# The incoherent one-phonon density of states and the multiphonon expansion

## 1. Premises and conventions

A neutron enters with wavevector $\mathbf k_i$ and energy $E_i$ and leaves with $\mathbf k_f$ and $E_f$. I define $\mathbf Q=\mathbf k_i-\mathbf k_f$ and $\hbar\omega=E_i-E_f$, so that $\omega>0$ means that the crystal gains energy. I write $\beta=1/k_BT$, angle brackets for the thermal average, and $\bar n(\omega)=1/(e^{\beta\hbar\omega}-1)$ for the Bose function. Spectra are densities in angular frequency; dividing them by $\hbar$ gives densities in energy.

My results hold under five premises.

1. Each neutron scatters once, from the nuclei, in the first Born approximation with the Fermi pseudopotential. The beam is unpolarised, and the scattering lengths $b$ are real and independent of the nuclear motion.
2. I drop the interference terms between different nuclei. This defines the incoherent approximation.
3. The crystal is harmonic, stable and in thermal equilibrium, and atoms on equivalent sites have the same mass.
4. Except in section 7, the crystal is a cubic Bravais lattice of $N$ atoms of mass $M$.
5. The crystal is large enough for its spectrum to be treated as continuous, and I omit the three uniform translations. The density of states $Z(\omega)$ vanishes above a highest frequency $\omega_m$, and $Z(\omega)/\omega^2$ is bounded.

Under premise 1 the cross-section per atom has Van Hove's form

$$\frac{d^2\sigma}{d\Omega\,d\omega}=\frac{k_f}{k_i}\,\frac1N\sum_{l,l'}\overline{b_lb_{l'}}\int_{-\infty}^{\infty}\frac{dt}{2\pi}\,e^{-i\omega t}\left\langle e^{-i\mathbf Q\cdot\mathbf r_l(0)}\,e^{i\mathbf Q\cdot\mathbf r_{l'}(t)}\right\rangle ,$$

where $\mathbf r_l(t)$ is the Heisenberg position operator of nucleus $l$ and the bar averages over isotopes and spin states. Premise 2 leaves the terms with $l=l'$. In each of them I write the position as a lattice vector plus a displacement $\mathbf u$, and the lattice vector cancels between the two exponentials. All sites are equivalent, so

$$\frac{d^2\sigma}{d\Omega\,d\omega}=\frac{\sigma_b}{4\pi}\frac{k_f}{k_i}\,S_s(\mathbf Q,\omega),\qquad S_s=\int_{-\infty}^{\infty}\frac{dt}{2\pi}\,e^{-i\omega t}I(\mathbf Q,t),\tag{1}$$

$$I(\mathbf Q,t)=\left\langle e^{-i\mathbf Q\cdot\mathbf u(0)}\,e^{i\mathbf Q\cdot\mathbf u(t)}\right\rangle .\tag{2}$$

Here $\sigma_b=4\pi\overline{b^2}$ is the whole bound scattering cross-section, the sum of the coherent part $4\pi\bar b^{\,2}$ and the incoherent part $4\pi(\overline{b^2}-\bar b^{\,2})$. My task is to express $I$ through the phonon spectrum.

## 2. The displacement correlation

I label the $3N$ normal modes by $s$, which stands for a wavevector and a branch. Every atom of a Bravais lattice is a centre of inversion, so the dynamical matrix is real and symmetric, and I can choose real unit polarisation vectors $\mathbf e_s$. The atom at the origin then has the displacement

$$\mathbf u(t)=\sum_s\sqrt{\frac{\hbar}{2MN\omega_s}}\;\mathbf e_s\left(a_se^{-i\omega_st}+a_s^\dagger e^{i\omega_st}\right),\tag{3}$$

with $[a_s,a_{s'}^\dagger]=\delta_{ss'}$. In equilibrium $\langle a_s^\dagger a_s\rangle=\bar n_s$ and $\langle a_sa_s^\dagger\rangle=\bar n_s+1$, where $\bar n_s=\bar n(\omega_s)$. All other products of two such operators change some occupation number and average to zero. The correlation $C(t)=\langle\mathbf Q\cdot\mathbf u(0)\;\mathbf Q\cdot\mathbf u(t)\rangle$ is therefore

$$C(t)=\frac{\hbar}{2MN}\sum_s\frac{(\mathbf Q\cdot\mathbf e_s)^2}{\omega_s}\left[(\bar n_s+1)e^{i\omega_st}+\bar n_se^{-i\omega_st}\right].\tag{4}$$

The polarisations enter through the tensor

$$Z_{\mu\nu}(\omega)=\frac1N\sum_se_{s\mu}e_{s\nu}\,\delta(\omega-\omega_s).$$

A rotation of the cubic group maps the modes of one frequency onto modes of the same frequency, so it leaves this tensor unchanged. The twofold rotations about the cube axes force the off-diagonal elements to vanish. The threefold rotation about a body diagonal makes the diagonal elements equal. Taking the trace, with $|\mathbf e_s|=1$, fixes their common value:

$$Z_{\mu\nu}=Z(\omega)\,\delta_{\mu\nu},\qquad Z(\omega)=\frac1{3N}\sum_s\delta(\omega-\omega_s),\qquad\int_0^{\omega_m}Z\,d\omega=1 .$$

With the recoil frequency $\omega_R=\hbar Q^2/2M$, equation (4) becomes

$$C(t)=\omega_R\int_0^{\omega_m}\frac{Z(\omega)}{\omega}\left[(\bar n+1)e^{i\omega t}+\bar ne^{-i\omega t}\right]d\omega .$$

I extend $Z$ to negative frequencies as an even function. Since $\bar n(-\omega)+1=-\bar n(\omega)$, the second term of the integrand is the first one taken at $-\omega$, and the two join into one integral:

$$C(t)=\omega_R\int_{-\infty}^{\infty}P(\omega)\,e^{i\omega t}\,d\omega,\qquad P(\omega)=\frac{Z(\omega)}{\omega\left(1-e^{-\beta\hbar\omega}\right)} .\tag{5}$$

The two factors in the denominator have the same sign, so $P\ge0$. By premise 5, $P$ is bounded and has the finite integral

$$\gamma_0=\int_{-\infty}^{\infty}P\,d\omega=\int_0^{\omega_m}\frac{Z(\omega)}{\omega}\coth\frac{\beta\hbar\omega}{2}\,d\omega ,\tag{6}$$

where I used $2\bar n+1=\coth(\beta\hbar\omega/2)$.

## 3. The thermal average of the exponentials

I first take a single mode, with density operator $\rho\propto e^{-\beta\hbar\omega_sa^\dagger a}$. Because $a$ lowers and $a^\dagger$ raises the occupation by one, $a\rho=e^{-\beta\hbar\omega_s}\rho a$ and $a^\dagger\rho=e^{\beta\hbar\omega_s}\rho a^\dagger$. Cyclic invariance of the trace then gives $\langle Xa\rangle=e^{-\beta\hbar\omega_s}\langle aX\rangle$ and $\langle Xa^\dagger\rangle=e^{\beta\hbar\omega_s}\langle a^\dagger X\rangle$ for an operator $X$. These rearrange to

$$\langle aX\rangle=(\bar n_s+1)\langle[a,X]\rangle,\qquad\langle a^\dagger X\rangle=-\bar n_s\langle[a^\dagger,X]\rangle .$$

I put $X=e^{\lambda Y}$ with $Y=c_1a+c_2a^\dagger$ and complex constants $c_1,c_2$. Then $[a,X]=\lambda c_2X$ and $[a^\dagger,X]=-\lambda c_1X$, so $F(\lambda)=\langle e^{\lambda Y}\rangle$ obeys

$$F'(\lambda)=\langle YX\rangle=\lambda\,c_1c_2(2\bar n_s+1)F=\lambda\langle Y^2\rangle F .$$

Integrating from $F(0)=1$ to $\lambda=1$ gives Bloch's identity

$$\langle e^Y\rangle=e^{\langle Y^2\rangle/2}.\tag{7}$$

Different modes commute and are statistically independent, so their averages multiply and their exponents add. Equation (7) thus holds for any $Y$ linear in all the $a_s$ and $a_s^\dagger$.

Now let $A=-i\mathbf Q\cdot\mathbf u(0)$ and $B=i\mathbf Q\cdot\mathbf u(t)$. By (3) both are linear in the mode operators, so their commutator is a number and the Baker–Campbell–Hausdorff formula reads $e^Ae^B=e^{A+B}e^{[A,B]/2}$. Applying (7) to $A+B$, I find

$$\langle e^Ae^B\rangle=\exp\left(\tfrac12\langle(A+B)^2\rangle+\tfrac12[A,B]\right)=\exp\left(\tfrac12\langle A^2\rangle+\tfrac12\langle B^2\rangle+\langle AB\rangle\right).$$

The equilibrium state is stationary, so $\langle A^2\rangle=\langle B^2\rangle=-C(0)$, while $\langle AB\rangle=C(t)$. Equation (2) becomes

$$I(\mathbf Q,t)=e^{-2W}e^{C(t)},\qquad 2W\equiv C(0)=\omega_R\gamma_0=Q^2\langle u_x^2\rangle .\tag{8}$$

This defines the Debye–Waller factor $e^{-2W}$, and $\langle u_x^2\rangle=\hbar\gamma_0/2M$ is the mean-square displacement along one axis.

## 4. The multiphonon expansion

I normalise $P$ to unit area and give a name to its Fourier transform:

$$T_1(\omega)=\frac{Z(\omega)}{\gamma_0\,\omega\left(1-e^{-\beta\hbar\omega}\right)},\qquad\varphi(t)=\int_{-\infty}^{\infty}T_1(\omega)\,e^{i\omega t}\,d\omega .\tag{9}$$

By (5) and (8), $C(t)=2W\varphi(t)$, and the exponential series gives

$$I(\mathbf Q,t)=e^{-2W}\sum_{n=0}^{\infty}\frac{(2W)^n}{n!}\,\varphi(t)^n .$$

By the convolution theorem, $\varphi^n$ is the transform of the function $T_n$ defined by

$$T_0(\omega)=\delta(\omega),\qquad T_n(\omega)=\int_{-\infty}^{\infty}T_1(\omega')\,T_{n-1}(\omega-\omega')\,d\omega' .\tag{10}$$

By induction, each $T_n$ is non-negative, has unit area and vanishes for $|\omega|>n\omega_m$. The coefficients of the series are positive and have a finite sum, so I may transform term by term:

$$\boxed{\,S_s(Q,\omega)=e^{-2W}\sum_{n=0}^{\infty}\frac{(2W)^n}{n!}\,T_n(\omega)\,}\tag{11}$$

The term $n=0$ is the elastic line. In term $n$, each factor $T_1$ contributes either the creation of a phonon ($\omega'>0$) or the annihilation of one ($\omega'<0$). The two-phonon term therefore contains sums and differences of phonon frequencies. The area of term $n$ is

$$p_n=e^{-2W}\frac{(2W)^n}{n!},\tag{12}$$

a Poisson distribution with mean $2W$. The shapes $T_n$ are fixed by the spectrum and the temperature, and the whole dependence on $\mathbf Q$ lies in the weights $p_n$. These depend on the magnitude $Q$ and not on the direction, so averaging over crystal orientations changes nothing: (11) also describes a powder.

## 5. Three consequences

**Detailed balance.** I write $P(\omega)=e^{\beta\hbar\omega/2}K(\omega)$, where $K=Z/[2\omega\sinh(\beta\hbar\omega/2)]$ is even. In a convolution the frequencies add up to $\omega$, so the exponentials multiply to one common factor:

$$T_n(\omega)=\gamma_0^{-n}\,e^{\beta\hbar\omega/2}\,K^{*n}(\omega).\tag{13}$$

Here $K^{*n}$ is the convolution of $n$ factors $K$, which is again even. Hence $T_n(-\omega)=e^{-\beta\hbar\omega}T_n(\omega)$ in each order, and $S_s$ obeys the same relation.

**Sum rules.** The $p_n$ add up to one, so $\int S_s\,d\omega=1$. The mean frequency of $T_1$ is

$$\int_{-\infty}^{\infty}\omega\,T_1\,d\omega=\frac1{\gamma_0}\int_0^{\omega_m}Z\,[(\bar n+1)-\bar n]\,d\omega=\frac1{\gamma_0}.$$

Means add under convolution, so $T_n$ has the mean $n/\gamma_0$, and

$$\int_{-\infty}^{\infty}\omega\,S_s\,d\omega=\frac1{\gamma_0}\sum_nn\,p_n=\frac{2W}{\gamma_0}=\omega_R .$$

The mean energy transfer at fixed $Q$ is the recoil energy $\hbar^2Q^2/2M$, whatever the spectrum and the temperature.

**A bound for truncation.** Let $T_1^{\max}$ be the least upper bound of $T_1$. Replacing $T_1$ by this constant in (10) and using the unit area of $T_{n-1}$ gives

$$0\le T_n(\omega)\le T_1^{\max}\qquad(n\ge1).\tag{14}$$

Stopping (11) after order $m$ therefore leaves out, at any frequency, at most $T_1^{\max}\sum_{n>m}p_n$.

## 6. The one-phonon term and the density of states

In the term $n=1$ of (11), the factor $\gamma_0$ in $2W$ cancels the one in the denominator of $T_1$. With $1/(1-e^{-\beta\hbar\omega})=\bar n+1$, I obtain

$$\boxed{\,S_1(Q,\omega)=\frac{\hbar Q^2}{2M}\,e^{-2W}\,\frac{Z(\omega)}{\omega}\,[\bar n(\omega)+1]\,}\tag{15}$$

For $\omega<0$ the factor $(\bar n+1)/\omega$ equals $\bar n(|\omega|)/|\omega|$, so (15) covers annihilation as well as creation.

Solving (15) for $Z$, but inserting the whole inelastic spectrum in place of $S_1$, defines an apparent density of states for $\omega\neq0$:

$$Z_{\rm app}(\omega)=\frac{2M}{\hbar Q^2}\,e^{2W}\,\frac{\omega}{\bar n(\omega)+1}\,S_s(Q,\omega).$$

Wherever $Z>0$, the ratio $Z_{\rm app}/Z$ equals $S_s/S_1$, and (11) gives

$$\frac{Z_{\rm app}}{Z}=1+\sum_{n\ge2}\varepsilon_n,\qquad\varepsilon_n=\frac{(2W)^{n-1}}{n!}\,\frac{T_n(\omega)}{T_1(\omega)} .\tag{16}$$

No $\varepsilon_n$ is negative, so $Z_{\rm app}\ge Z$. By (14), the orders beyond the third contribute at most

$$\Delta=\frac{T_1^{\max}}{T_1(\omega)}\;\frac{e^{2W}-1-2W-\tfrac12(2W)^2-\tfrac16(2W)^3}{2W}.\tag{17}$$

The excess is thus of order $Q^2$ as $Q\to0$, and $Z_{\rm app}$ tends to $Z$ in that limit.

If $S_s$ is known at one $Q$ for all $\omega$, I can also remove the multiphonon terms at finite $Q$. The area of the elastic line gives $e^{-2W}$, and the inverse of the transform in (1) gives $I(\mathbf Q,t)$. By (8), $I$ has no zeros, so its logarithm can be followed continuously from $\ln I=0$ at $t=0$, and $C(t)=\ln I+2W$. Inverting (5) then yields

$$Z(\omega)=\frac{\omega\left(1-e^{-\beta\hbar\omega}\right)}{\omega_R}\int_{-\infty}^{\infty}\frac{dt}{2\pi}\,e^{-i\omega t}\left[\ln I(\mathbf Q,t)+2W\right].$$

## 7. Compounds

I now replace premise 4. The crystal has $N$ cells with $r$ atoms each, and atom $d$ has mass $M_d$ and bound cross-section $\sigma_d$. The sample is a randomly oriented powder. I assume that the mean-square displacement of each atom is isotropic, so that its exponent $2W_d$ does not depend on the direction of $\mathbf Q$.

The eigenvectors of the mass-weighted dynamical matrix have complex components $\mathbf e_{ds}$, normalised by $\sum_d|\mathbf e_{ds}|^2=1$. In (3), $M_d$ replaces $M$, while $\mathbf e_{ds}$ multiplies $a_s$ and its complex conjugate multiplies $a_s^\dagger$. Equation (4) then holds for atom $d$ with $M_d$ and $|\mathbf Q\cdot\mathbf e_{ds}|^2$. The derivation of $I=e^{-C(0)}e^{C(t)}$ used no crystal symmetry, so it holds for each atom too.

The one-phonon term is linear in $C(t)$, and its Debye–Waller factor is isotropic. The powder average therefore acts on $|\mathbf Q\cdot\mathbf e_{ds}|^2$ and turns it into $Q^2|\mathbf e_{ds}|^2/3$. This brings in the partial densities of states

$$Z_d(\omega)=\frac1{3N}\sum_s|\mathbf e_{ds}|^2\,\delta(\omega-\omega_s).$$

At each wavevector the $3r$ eigenvectors form a unitary matrix, so the sum of $|\mathbf e_{ds}|^2$ over branches is 3 and each $Z_d$ has unit area. By the normalisation of the eigenvectors, the total density of states of unit area is $Z=r^{-1}\sum_dZ_d$. Adding the self terms of the $r$ atoms gives the one-phonon cross-section per cell:

$$\left(\frac{d^2\sigma}{d\Omega\,d\omega}\right)_1=\frac{k_f}{k_i}\,\frac{\hbar Q^2}{8\pi}\,\frac{\bar n(\omega)+1}{\omega}\sum_d\frac{\sigma_d}{M_d}\,e^{-2W_d}Z_d(\omega).$$

The function of unit area that this cross-section determines is the weighted density of states

$$\boxed{\,G(\omega)=\frac{\sum_dw_dZ_d(\omega)}{\sum_dw_d},\qquad w_d=\frac{\sigma_d}{M_d}\,e^{-2W_d}\,}$$

As $Q\to0$ the weights reduce to $\sigma_d/M_d$. If all weights are equal, $G=Z$.

If, in addition, every site has cubic point symmetry, the tensor argument of section 2 applies site by site, and (11) holds for each atom with its own $M_d$, $W_d$ and $Z_d$. Since $(2W)^nT_n=\omega_R^nP^{*n}$, atom $d$ then enters order $n$ with the weight $\sigma_de^{-2W_d}/M_d^n$.

## 8. Numerical illustration: aluminium powder

Aluminium is face-centred cubic and so satisfies premise 4. I take $M=$ 26.98 amu and $T=$ 300 K. For the spectrum I assume the Debye model, $Z=3\omega^2/\omega_D^3$ for $|\omega|\le\omega_D$ and zero beyond, with $\hbar\omega_D=k_B\theta_D$. I use the compiled Debye temperature $\theta_D=$ 428 K (listed by Wikipedia, temperature not stated), which gives a cutoff energy of 36.9 meV. All the numbers below belong to this harmonic Debye model in the incoherent approximation.

I introduce $x=\omega/\omega_D$, the scaled shapes $t_n(x)=\omega_DT_n(\omega)$, and $\eta=\theta_D/T=$ 1.43. Equations (6) and (9) become

$$g\equiv\omega_D\gamma_0=3\int_0^1x\coth\frac{\eta x}{2}\,dx,\qquad t_1(x)=\frac{3x}{g\left(1-e^{-\eta x}\right)}\quad(|x|\le1),$$

and (8) gives

$$2W=g\,\frac{\hbar\omega_R}{k_B\theta_D},\qquad\langle u_x^2\rangle=\frac{\hbar^2g}{2Mk_B\theta_D}.$$

Quadrature yields $g=$ 4.44, so that $\langle u_x^2\rangle=$ 0.00932 Å².

I examine the spectrum at half the cutoff, $x=1/2$, an energy transfer of 18.4 meV. There $t_1=$ 0.663, and the convolutions (10) and (13) give $t_2=$ 0.461 and $t_3=$ 0.388. For the bound (17) I need the maximum of $t_1$. The form $t_1=3\big/\big(g\eta\int_0^1e^{-\eta xv}\,dv\big)$ shows that $t_1$ increases with $x$, so its maximum lies at $x=1$ and equals 0.889.

I choose an incident energy of 60 meV. With $E=\hbar^2k^2/2m_n$ for a neutron of mass $m_n$, the accessible $Q$ at this energy transfer runs from $k_i-k_f=$ 0.903 Å⁻¹ to $k_i+k_f=$ 9.86 Å⁻¹. The table lists three values within that range. The weights $p_n$ of (12) are areas over all frequencies at fixed $Q$, whereas $\varepsilon_2$, $\varepsilon_3$ and $\Delta$ of (16) and (17) refer to $x=1/2$.

| $Q$ (Å⁻¹) | 2 | 5 | 8 |
|---|---|---|---|
| recoil energy $\hbar\omega_R$ (meV) | 0.310 | 1.94 | 4.96 |
| exponent $2W$ | 0.0373 | 0.233 | 0.597 |
| elastic weight $p_0$ | 0.963 | 0.792 | 0.551 |
| one-phonon weight $p_1$ | 0.0359 | 0.185 | 0.329 |
| two-phonon weight $p_2$ | 6.70 × 10⁻⁴ | 0.0215 | 0.0980 |
| remaining weight $\sum_{n\ge3}p_n$ | 8.41 × 10⁻⁶ | 0.00177 | 0.0228 |
| two-phonon excess $\varepsilon_2$ | 0.0130 | 0.0811 | 0.208 |
| three-phonon excess $\varepsilon_3$ | 1.36 × 10⁻⁴ | 0.00530 | 0.0347 |
| bound $\Delta$ on higher orders | 2.92 × 10⁻⁶ | 7.42 × 10⁻⁴ | 0.0135 |

The relative excess of $Z_{\rm app}$ over $Z$ lies between $\varepsilon_2+\varepsilon_3$ and $\varepsilon_2+\varepsilon_3+\Delta$. At $Q=$ 8 Å⁻¹, reading the whole inelastic intensity as one-phonon scattering therefore overestimates $Z(\omega_D/2)$ by a fraction between 0.242 and 0.256.

The upper limit is a power series in $2W$ with positive coefficients, so it increases with $Q$. It reaches my chosen tolerance of 0.1 at $2W=$ 0.265. In this model of aluminium powder, the one-phonon formula (15) thus returns the density of states at half the cutoff within that relative tolerance for every accessible $Q$ up to 5.33 Å⁻¹.

The excess of $Z_{\rm app}$ over $Z$ rises steadily with $Q$, mostly through the two-phonon term, and its lower and upper limits still nearly coincide where they cross the tolerance of 0.1. I plot both limits and $\varepsilon_2$ alone at $x=1/2$ and $T=$ 300 K, over the range of $Q$ accessible with an incident energy of 60 meV.

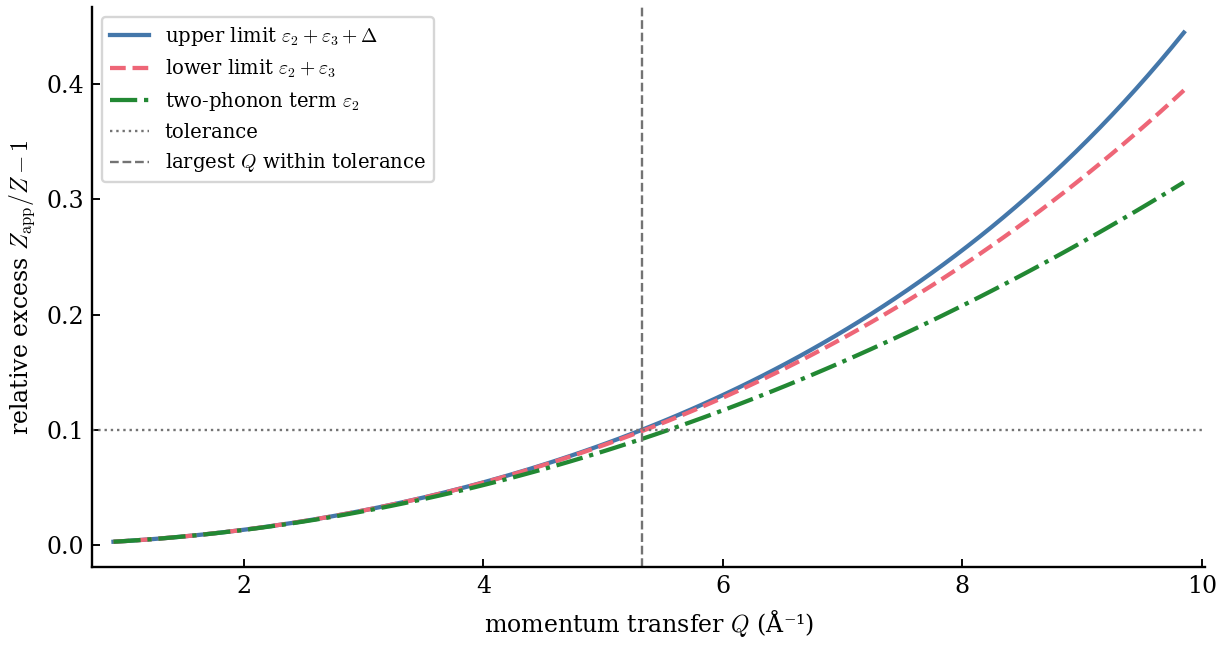

